Linear-in-q splitting and screw-axis connectivity of phonons in trigonal Se

How to use this guide: cover the text below each line marked PREDICT, write down your answer, then read on.

1. Premises and statement

Trigonal Se is represented by identical atoms of mass m on parallel helices along c, one helix and three atoms per primitive cell, with space group P3₁21. The point group has six elements: the identity, two threefold rotations about z (the c direction), and three twofold rotations about axes perpendicular to z. There is no inversion.

The lattice is harmonic. The force constants are real and fall off fast enough with distance for their second moments to converge. Displacements are scaled by √m, so the eigenvalues of the dynamical matrix D(q) are ω².

V denotes the representation carried by an ordinary vector. For a multiplet with real matrices U(g), Λ² denotes its antisymmetric square, the representation carried by antisymmetric matrices X under X → U X Uᵀ.

Two statements are to be derived.

(i) A degenerate zone-centre multiplet with ω₀ > 0 can split linearly in q only if Λ² and V share an irreducible constituent. Only the components of q belonging to shared constituents enter the linear term.

(ii) Let an n_p screw rotate by 2π/n and advance by pc/n, and let q lie along its axis. When q grows by 2π/c, the screw eigenvalues are permuted, and the branches are linked in groups of L = n/gcd(n,p).

For (ii) the lattice is generated by the translation c along the axis and by translations perpendicular to it.

2. Route A: the dynamical matrix and its symmetry labels

Step A1. The linear term.

Write the scaled displacement of an atom at position x as e exp(iq·x), with x the actual atomic position. Real force constants give D(−q) = D(q)*, and D(q) is Hermitian. Expand D to first order in q.

PREDICT: is the coefficient of q_a real symmetric, or i times a real antisymmetric matrix?

Reversing q changes the sign of the linear term, and this must equal complex conjugation. The coefficient is therefore imaginary. Being Hermitian as well, it is i times a real antisymmetric matrix:

D(q) = D(0) + i Σ_a q_a A_a + O(q²), with A_aᵀ = −A_a.

D(0) is real symmetric, so the multiplet has a real orthonormal basis. Let M(q) be the linear term projected onto that basis. First-order degenerate perturbation theory gives

ω² = ω₀² + μ + O(q²),

where μ runs over the eigenvalues of M(q). Coupling to other multiplets enters at order q².

Step A2. The symmetry constraint.

A space-group operation with rotation part R turns a wave with wavevector q into one with wavevector Rq. It permutes and rotates the amplitudes by a real orthogonal matrix independent of q, apart from one common phase that cancels in D. Within the multiplet,

M(Rq) = U(g) M(q) U(g)ᵀ.

The coefficients of M therefore form an invariant element of Λ² ⊗ V. The number of independent invariants is

N = (1/|G|) Σ_g χ_Λ(g) χ_V(g), with χ_Λ(g) = [χ(g)² − χ(g²)]/2.

Here |G| is the number of point-group elements and χ is the character of the multiplet. Both characters in the sum are real, so by character orthogonality N is nonzero exactly when Λ² and V share a constituent. If they share none, M(q) = 0 and the linear splitting vanishes. Applying the count to each constituent of V separately shows which components of q can enter. This proves (i).

Step A3. The E pairs of the Se structure.

PREDICT: can an E pair split linearly along c, in the basal plane, both, or neither?

List characters in the order identity, threefold, twofold.

E pair: 2, −1, 0
Λ² of E: 1, 1, −1
z component of V: 1, 1, −1
basal-plane part of V: 2, −1, 0

With class sizes 1, 2 and 3, the count for z is (1 + 2 + 3)/6 = 1. For the plane it is (2 − 2 + 0)/6 = 0. One real constant a remains:

M(q) = i a q_z J, with J = [[0, 1], [−1, 0]].

Its eigenvalues are ±a q_z, so

ω± = ω₀ ± a q_z/(2ω₀) + O(q²).

The linear splitting is |a q_z|/ω₀ along c and zero in the basal plane.

PREDICT: what happens to a if an inversion centre is added?

Inversion reverses V. On a multiplet of definite parity it acts as +1 or −1, and Λ² contains that sign twice, so Λ² is even. An even and an odd representation share no constituent, and a = 0.

Step A4. The screw eigenvalues.

Let T translate a displacement field by c, and let S apply the screw. For a field of wavevector q along the axis, T has eigenvalue exp(−iqc). Applying S n times rotates by a full turn and advances by pc, so Sⁿ = Tᵖ. The eigenvalues of S are therefore

s_m(q) = exp[i(2πm − pqc)/n], m = 0, …, n−1.

S commutes with the equations of motion, so every branch can be assigned to a sector m.

PREDICT: replace q by q + 2π/c. Which label does s_m acquire?

The exponent loses 2πip/n, so

s_m(q + 2π/c) = s_{m−p}(q), with labels taken modulo n.

Wavevectors q and q + 2π/c describe the same space of displacement fields. Number the frequencies within each sector in ascending order by j. These ordered frequencies are continuous in q and obey

ω_{m,j}(q + 2π/c) = ω_{m−p,j}(q).

The sequence of labels closes after the smallest positive L for which Lp is a multiple of n. That number is L = n/gcd(n,p), which proves (ii).

PREDICT: how long are the cycles for 3₁ and for 6₄?

For 3₁, L = 3. For 6₄, gcd(6,4) = 2 and again L = 3, so the six labels form two cycles. In the Se structure, three atoms give nine branches along c, and these form three groups of three.

3. Route B: real-space envelopes and the shortest helical step

This route starts again from the forces between atoms. It uses neither D(q), nor a character sum, nor the eigenvalue formula for s_m.

Step B1. An equation for slow envelopes.

Let e_j(s) be the real zone-centre pattern j of the multiplet on atom s, normalised over one cell. Modulate the patterns by slowly varying real amplitudes:

u(s) = Σ_j f_j(x_s) e_j(s).

The equation of motion is −ü(s) = Σ_s′ Φ(s,s′) u(s′), with Φ the mass-scaled force constants. Expand f_j(x_s′) about x_s and project onto pattern i over one cell. The zeroth-order term gives ω₀² f_i, and the next term gives

f̈_i + ω₀² f_i = −Σ_{a,j} K^a_ij ∂_a f_j + O(∇²),

K^a_ij = Σ_{s in cell} Σ_s′ e_i(s)ᵀ Φ(s,s′) (x_s′ − x_s)_a e_j(s′).

The combination f̈ + ω₀² f is already of first order in gradients, so its variation between atoms of one cell is of second order. Patterns of other multiplets, whose frequencies differ from ω₀ by a finite gap, are driven at first order and act back at second order.

PREDICT: what happens to K^a_ij when i and j are exchanged?

Exchange the names s and s′ as well, and use lattice periodicity to return the first atom to the chosen cell. Reciprocity of the forces, Φ(s,s′) = Φ(s′,s)ᵀ, leaves the force factor unchanged, while x_s′ − x_s changes sign. Hence K^a_ij = −K^a_ji.

Step B2. Symmetry as a map between spaces.

For a vector v define K(v) = Σ_a v_a K^a. This is a linear map from vectors to antisymmetric matrices. A symmetry operation turns one solution of the envelope equation into another, which requires

K(Rv) = U(g) K(v) U(g)ᵀ.

PREDICT: suppose K is not zero. What does that say about the two spaces it connects?

The vectors sent to zero by K form a subspace invariant under the point group. Its orthogonal complement is also invariant, and K maps that complement one-to-one into the antisymmetric matrices while respecting the group action. The complement is thus a part of V that reappears inside Λ². If no constituent is shared, the complement is empty and K = 0. This proves (i) again, including the restriction on directions.

Step B3. The E pair without characters.

Two-by-two antisymmetric matrices are multiples of J, so K(v) = κ(v) J. Since U J Uᵀ = det(U) J, the constraint becomes

κ(Rv) = det(U) κ(v).

A threefold rotation has det(U) = 1. The three rotated copies of an in-plane vector add to zero and share one value of κ, so κ vanishes in the plane. A perpendicular twofold rotation has det(U) = −1 and reverses z, so it permits κ(ẑ) = a. For variation along z,

f̈₁ + ω₀² f₁ = −a ∂_z f₂
f̈₂ + ω₀² f₂ = +a ∂_z f₁.

PREDICT: which polarisations decouple these equations?

Insert f₁ = cos(qz − ωt) and f₂ = ±sin(qz − ωt). Both equations give

ω² = ω₀² ± aq.

The two senses of circular motion have opposite linear shifts. Expanding the square root reproduces the splitting |aq|/ω₀ of Route A.

Step B4. The shortest helical step.

Let g = gcd(n,p) and L = n/g. Choose integers k and l with kp − ln = g, which Bézout's identity provides. Consider two combined operations:

W = Sᵏ T⁻ˡ, which advances by gc/n = c/L and rotates by 2πk/n;
C = S^L T^(−p/g), which rotates by 2π/g without advancing.

PREDICT: what does W applied L times do?

It advances by c and rotates by 2πk/g, so W^L = T Cᵏ. Label a field by the eigenvalue exp(−iθ) of W and the eigenvalue exp(2πir/g) of C. Then

exp(−iLθ) = exp(−iqc) exp(2πikr/g),

θ = (qc − 2πkr/g + 2πm)/L, m = 0, …, L−1.

For fixed r, the frequencies ordered by size are continuous curves Ω_j(θ) on one circle of circumference 2π. As q advances by 2π/c, θ advances by 2π/L. One circuit in θ needs L zone widths in q. Cut into pieces one zone wide, each curve supplies L branches, joined end to end. This proves (ii) again.

Step B5. Both statements on one curve.

For the 3₁ screw, g = 1 and W = S. Number the atoms k along a helix, let R now denote the rotation by 2π/3, and write

u_k = Rᵏ w exp(ikθ), θ = (qc + 2πm)/3.

The zone centre corresponds to θ = 0 and θ = ±2π/3. Real forces give Ω(−θ) = Ω(θ), so the points ±2π/3 are degenerate and their slopes are opposite. Where the eigenvalue at 2π/3 is simple,

|a| = (c/3) |dΩ²/dθ| at θ = 2π/3.

The splitting constant is therefore the slope of the unfolded curve, measured where the zone boundary folds it back onto the zone centre.

4. A worked model

Take one isolated helix with assumed radius 0.2 c. Springs act along the lines joining first, second and third neighbours on the helix. The second and third spring constants are assumed to be 0.3 and 0.15 times the first, K₁. Frequencies are in units of √(K₁/m). With n_s the unit vector from atom 0 to atom s,

D(θ) = Σ_s (K_s/K₁) v_s† v_s, v_s = exp(isθ) n_sᵀ Rˢ − n_sᵀ.

Check 1: connectivity. Follow the highest curve from q = 0.

qc = 0: frequency 1.32
qc = 2π: frequency 1.59
qc = 4π: frequency 1.59
qc = 6π: frequency 1.32

PREDICT: how many zone-centre modes has this one curve visited before closing?

It has visited three: one nondegenerate mode and both members of an E pair. At qc = 1.2, the nine eigenvalues of the ordinary three-atom dynamical matrix coincide with those of the three matrices D(θ) taken together.

qc runs from 0 to 6π in the plot of the three frequencies of D(θ), with θ = qc/3, the helix radius fixed at 0.2 c and the second and third spring constants at 0.3 and 0.15 times K₁. Each curve closes only after three zone widths, and the marked lines are the zone centres it passes on the way. The middle curve has equal frequencies but opposite slopes at these two points, which is the linear splitting of an E pair.

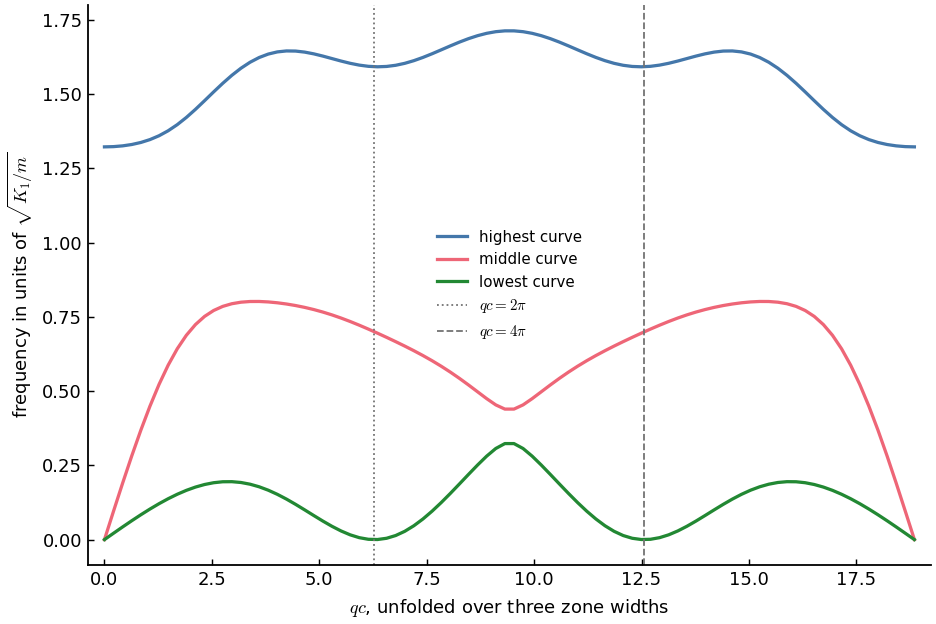

Check 2: splitting. The lower optical E pair has frequency 0.700. Projecting the linear term of the nine-by-nine matrix, as in Route A, gives |a| = 0.0909 in units of K₁c/m. The slope of the unfolded curve, as in Route B, gives 0.0909. At qc = 0.1, the linear formula predicts a splitting of 0.0130, and diagonalising the nine-by-nine matrix gives 0.0130.

These numbers belong to the spring model. Symmetry permits a nonzero a, and the forces set its size.

5. What each route assumes

Shared premises: harmonic motion, real force constants with convergent second moments, ω₀ > 0, and a multiplet that is a complete eigenspace at the zone centre. For connectivity, both take q along the screw axis and the lattice described in section 1.

Route A assumes further:
• D(q) is Hermitian and obeys D(−q) = D(q)*, which makes the linear term antisymmetric.
• Character orthogonality for a finite point group, which counts the allowed constants.
• Screw and translation eigenvalues as labels of the branches.

Route B assumes further:
• Reciprocity of the forces between pairs of atoms, which makes K antisymmetric.
• Envelopes that vary slowly, with terms kept to first order in gradients, and a finite frequency gap to other multiplets.
• An invariant orthogonal complement for every invariant subspace, which holds because the point group acts by orthogonal matrices.
• For the slope formula, a simple eigenvalue of D(θ) at θ = 2π/3.

Neither proof assumes central springs. They enter with the worked model of section 4.